\section*{Acid shot noise in an ArF resist voxel}

\subsection*{Problem}

A chemically amplified resist is exposed at a wavelength of $\lambda = 193\,\mathrm{nm}$. Consider a cubic voxel of edge length $L = 10\,\mathrm{nm}$ in the film. Light enters its top face at normal incidence with the dose $D = 20\,\mathrm{mJ/cm^2}$, measured inside the resist at that face.

The resist is a model system with two assumed parameters:
\begin{itemize}
\item The absorption coefficient is $\mu = 0.3\,\mu\mathrm{m}^{-1}$ (assumed). It is defined to base $e$, so that the light intensity falls as $e^{-\mu z}$ with depth $z$. All absorption is by the acid generator.
\item The quantum yield is $\varphi = 0.3$ (assumed). An absorbed photon creates one acid with probability $\varphi$ and no acid with probability $1-\varphi$.
\end{itemize}

The following premises complete the model:
\begin{itemize}
\item The number $K$ of photons absorbed in the voxel follows a Poisson distribution with mean $N$.
\item The acid yields of different photons are independent of one another and of $K$.
\item Both $\mu$ and $\varphi$ stay constant during the exposure, so depletion of the acid generator is left out.
\item Acids are counted where they are created, before any diffusion.
\end{itemize}

Photon and acid counts are pure numbers per voxel. Find:
\begin{enumerate}
\item[(a)] the mean number $N$ of absorbed photons;
\item[(b)] the mean, the standard deviation and the relative standard deviation of the acid count $A$, with the parts of the variance that come from the photons and from the chemistry;
\item[(c)] the probability that the voxel holds at most 10 acids, and the expected number of such voxels in a straight row of length $1\,\mu\mathrm{m}$ in which every voxel receives the same dose;
\item[(d)] the dose at which the relative standard deviation of $A$ equals $r = 0.2$, and the error made if every photon is treated as if it gave the fixed amount of $\varphi$ acids.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Absorbed photons}

The energy of one photon is
\begin{equation}
E_{\mathrm{ph}} = \frac{hc}{\lambda} = 6.42\,\mathrm{eV}.
\end{equation}
In units that suit a voxel, the dose is $D = 1250\,\mathrm{eV/nm^2}$, because $1\,\mathrm{eV/nm^2} = 0.01602\,\mathrm{mJ/cm^2}$. The number of photons that enter per unit area is therefore
\begin{equation}
\frac{D}{E_{\mathrm{ph}}} = 194\,\mathrm{nm^{-2}}.
\end{equation}

The fraction absorbed between the top and the bottom face is
\begin{equation}
f = \int_0^L \mu\, e^{-\mu z}\,dz = 1-e^{-\mu L} = 0.00300.
\end{equation}
Multiplying the photons per area by the face area $L^2$ and by $f$ gives
\begin{equation}
N = \frac{D L^2}{E_{\mathrm{ph}}}\, f
= \left(194\,\mathrm{nm^{-2}}\right)\left(10\,\mathrm{nm}\right)^2 \left(0.00300\right)
= 58.2.
\label{eq:N}
\end{equation}

\subsubsection*{(b) Mean and variance of the acid count}

It pays to derive the noise formula for a general yield first and to insert the one-or-none yield afterwards. Let photon $i$ create $X_i$ acids, where each $X_i$ has mean $m>0$ and finite variance $s^2$. The acid count is the sum
\begin{equation}
A = \sum_{i=1}^{K} X_i ,
\end{equation}
with $A=0$ when $K=0$. Two things vary in this sum: the number of terms and the value of each term.

\paragraph{Step 1: hold the number of photons fixed.} For $K=k$, the mean of $A$ is $km$. The square of the sum contains $k$ terms $X_i^2$ and $k(k-1)$ products $X_iX_j$ with $i\neq j$. By the definition of the variance, the mean of $X_i^2$ is $m^2+s^2$. By independence, the mean of $X_iX_j$ is $m^2$. Hence
\begin{equation}
\langle A^2\rangle_{K=k} = k\,(m^2+s^2) + k(k-1)\,m^2 .
\label{eq:cond}
\end{equation}

\paragraph{Step 2: average over the number of photons.} The Poisson distribution gives
\begin{equation}
\langle K\rangle = \sum_{k=1}^{\infty} k\,\frac{e^{-N}N^k}{k!} = N\sum_{k=1}^{\infty}\frac{e^{-N}N^{k-1}}{(k-1)!} = N ,
\end{equation}
\begin{equation}
\langle K(K-1)\rangle = \sum_{k=2}^{\infty} k(k-1)\,\frac{e^{-N}N^k}{k!} = N^2\sum_{k=2}^{\infty}\frac{e^{-N}N^{k-2}}{(k-2)!} = N^2 .
\end{equation}
The mean acid count is thus $\langle A\rangle = Nm$, and the average of \eqref{eq:cond} is
\begin{equation}
\langle A^2\rangle = N(m^2+s^2) + N^2m^2 .
\end{equation}

\paragraph{Step 3: subtract the squared mean.} The term $N^2m^2$ cancels, which leaves
\begin{equation}
\mathrm{Var}(A) = N\,(m^2+s^2).
\label{eq:var}
\end{equation}
Division by $\langle A\rangle^2 = N^2m^2$ gives the relative variance
\begin{equation}
\frac{\mathrm{Var}(A)}{\langle A\rangle^2} = \frac{1}{N}\left(1+\frac{s^2}{m^2}\right).
\label{eq:rel}
\end{equation}

The two terms in \eqref{eq:var} have separate origins. If each photon gave the fixed amount $m$, then $s^2=0$ and the variance would be $Nm^2$: this is the photon part. The remainder, $Ns^2$, is the chemical part, caused by the scatter of the yield from photon to photon.

\paragraph{Step 4: insert the one-or-none yield.} Here $X_i$ is 1 with probability $\varphi$ and 0 otherwise. Its mean is $m=\varphi$. Since $0^2=0$ and $1^2=1$, the mean of $X_i^2$ is also $\varphi$, so that
\begin{equation}
s^2 = \varphi-\varphi^2 = \varphi(1-\varphi) = 0.210, \qquad m^2+s^2 = \varphi .
\end{equation}
Equations \eqref{eq:var} and \eqref{eq:rel} become
\begin{equation}
\mathrm{Var}(A) = N\varphi = \langle A\rangle, \qquad
\frac{\mathrm{Var}(A)}{\langle A\rangle^2} = \frac{1}{N\varphi}.
\label{eq:bern}
\end{equation}
The relative noise is set by the mean number of acids, $N\varphi$, and not by the larger number of absorbed photons, $N$.

\paragraph{Step 5: put in the numbers.} The mean acid count is
\begin{equation}
\langle A\rangle = N\varphi = (58.2)(0.3) = 17.5,
\end{equation}
and its standard deviation is
\begin{equation}
\sigma_A = \sqrt{N\varphi} = 4.18.
\end{equation}
The relative standard deviation follows as
\begin{equation}
\frac{\sigma_A}{\langle A\rangle} = \frac{1}{\sqrt{N\varphi}} = 0.239.
\end{equation}
The variance splits into
\begin{equation}
N\varphi^2 = 5.24 \ \ \text{(photons)}, \qquad
N\varphi(1-\varphi) = 12.2 \ \ \text{(chemistry)}.
\end{equation}
The chemical part is the larger one. The photon part is the fraction $\varphi$ of the total variance and the chemical part is the fraction $1-\varphi$, so the chemical part dominates for every yield below $1/2$.

\subsubsection*{(c) Probability of a voxel with few acids}

The tail probability is a sum of the probabilities $P(A=a)$. Given $k$ absorbed photons, the number of successes among $k$ independent trials is binomial. Summing over all $k\geq a$ gives
\begin{equation}
P(A=a) = \sum_{k=a}^{\infty} \frac{e^{-N}N^k}{k!}\;\frac{k!}{a!\,(k-a)!}\,\varphi^a(1-\varphi)^{k-a}.
\end{equation}
Cancel $k!$ and set $j=k-a$. The factors that do not depend on $j$ move out of the sum, and the rest is an exponential series:
\begin{equation}
P(A=a) = e^{-N}\frac{(N\varphi)^a}{a!}\sum_{j=0}^{\infty}\frac{[N(1-\varphi)]^j}{j!}
= e^{-N\varphi}\,\frac{(N\varphi)^a}{a!}.
\label{eq:poisson}
\end{equation}
The acid count is itself Poisson distributed, with mean $N\varphi$. This agrees with \eqref{eq:bern}, where the variance equals the mean.

The probability of at most 10 acids is the sum of the terms from $a=0$ to $a=10$:
\begin{equation}
P(A\leq 10) = \sum_{a=0}^{10} e^{-N\varphi}\,\frac{(N\varphi)^a}{a!} = 0.0395.
\end{equation}

The row contains
\begin{equation}
n = \frac{1\,\mu\mathrm{m}}{10\,\mathrm{nm}} = 100
\end{equation}
voxels. Expected values add, so the expected number of voxels with at most 10 acids is
\begin{equation}
n\,P(A\leq 10) = 3.95.
\end{equation}

\subsubsection*{(d) Dose for a noise target}

Set the relative variance in \eqref{eq:bern} equal to $r^2$. The required mean acid count is
\begin{equation}
N\varphi = \frac{1}{r^2} = 25,
\end{equation}
which takes $N = 1/(\varphi r^2) = 83.3$ absorbed photons. Solving \eqref{eq:N} for the dose gives
\begin{equation}
D_r = \frac{E_{\mathrm{ph}}}{L^2 f\,\varphi\, r^2}.
\label{eq:dose}
\end{equation}
With units carried through,
\begin{equation}
D_r = \frac{6.42\,\mathrm{eV}}{(10\,\mathrm{nm})^2\,(0.00300)\,(0.3)\,(0.2)^2}
= 1790\,\mathrm{eV/nm^2}
= 28.6\,\mathrm{mJ/cm^2}.
\end{equation}
This is above the dose of $20\,\mathrm{mJ/cm^2}$ in the problem, at which the relative standard deviation was 0.239.

Now treat every photon as if it gave the fixed amount of $\varphi$ acids. This sets $s^2=0$ in \eqref{eq:rel} and leaves the relative variance $1/N$. The target then seems to need $N=1/r^2$ absorbed photons and the dose
\begin{equation}
D_{\mathrm{fix}} = \frac{E_{\mathrm{ph}}}{L^2 f\,r^2} = \varphi D_r = 8.59\,\mathrm{mJ/cm^2}.
\end{equation}
At this dose the mean acid count is $\varphi/r^2$, and the one-or-none yield gives the relative standard deviation
\begin{equation}
\frac{\sigma_A}{\langle A\rangle} = \sqrt{\frac{r^2}{\varphi}} = \frac{r}{\sqrt{\varphi}} = 0.365.
\end{equation}
The target is missed by the factor $1/\sqrt{\varphi} = 1.83$. The dose is too low by the factor $1/\varphi = 3.33$.

How much dose does the noise target require under each of the two yield assumptions? The figure shows the relative standard deviation of $A$ against the dose for both, with $\lambda = 193\,\mathrm{nm}$, $L = 10\,\mathrm{nm}$, $\mu = 0.3\,\mu\mathrm{m}^{-1}$ and $\varphi = 0.3$ held fixed. The fixed-yield curve lies lower at every dose and reaches the target $r = 0.2$ already at $D_{\mathrm{fix}}$, whereas the one-or-none curve reaches it only at $D_r$.

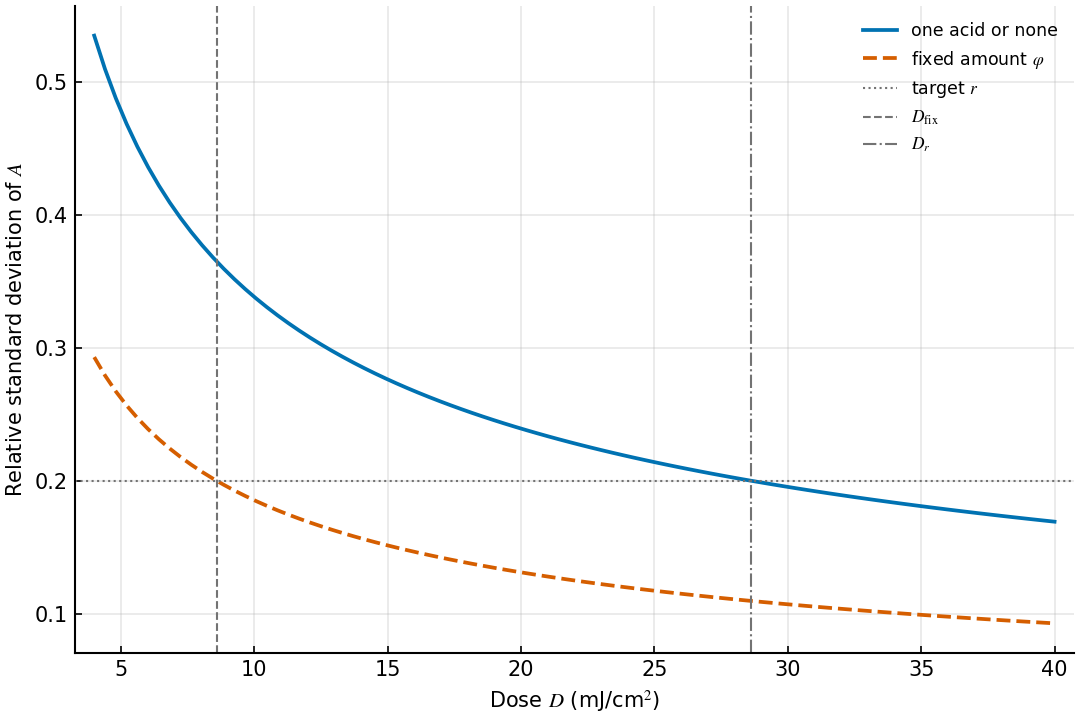

The two calculations compare as follows. The last column holds the relative standard deviation under the one-or-none yield.

\begin{center}
\begin{tabular}{lcccc}
\hline
Yield used to set the dose & $N$ & $\langle A\rangle$ & Dose ($\mathrm{mJ/cm^2}$) & $\sigma_A/\langle A\rangle$ \\
\hline
Fixed amount $\varphi$ & 25 & 7.50 & 8.59 & 0.365 \\
One acid or none & 83.3 & 25 & 28.6 & 0.200 \\
\hline
\end{tabular}
\end{center}

\subsection*{Answers}

\begin{enumerate}
\item[(a)] The voxel absorbs $N=58.2$ photons on average.
\item[(b)] The acid count has mean 17.5, standard deviation 4.18 and relative standard deviation 0.239. Its variance consists of a photon part of 5.24 and a chemical part of 12.2.
\item[(c)] The probability of at most 10 acids is 0.0395, and 3.95 such voxels are expected in the row.
\item[(d)] The noise target requires $28.6\,\mathrm{mJ/cm^2}$. The fixed-yield estimate of $8.59\,\mathrm{mJ/cm^2}$ gives a relative standard deviation of 0.365 in place of 0.2.
\end{enumerate}
These values belong to the model resist with the assumed $\mu$ and $\varphi$.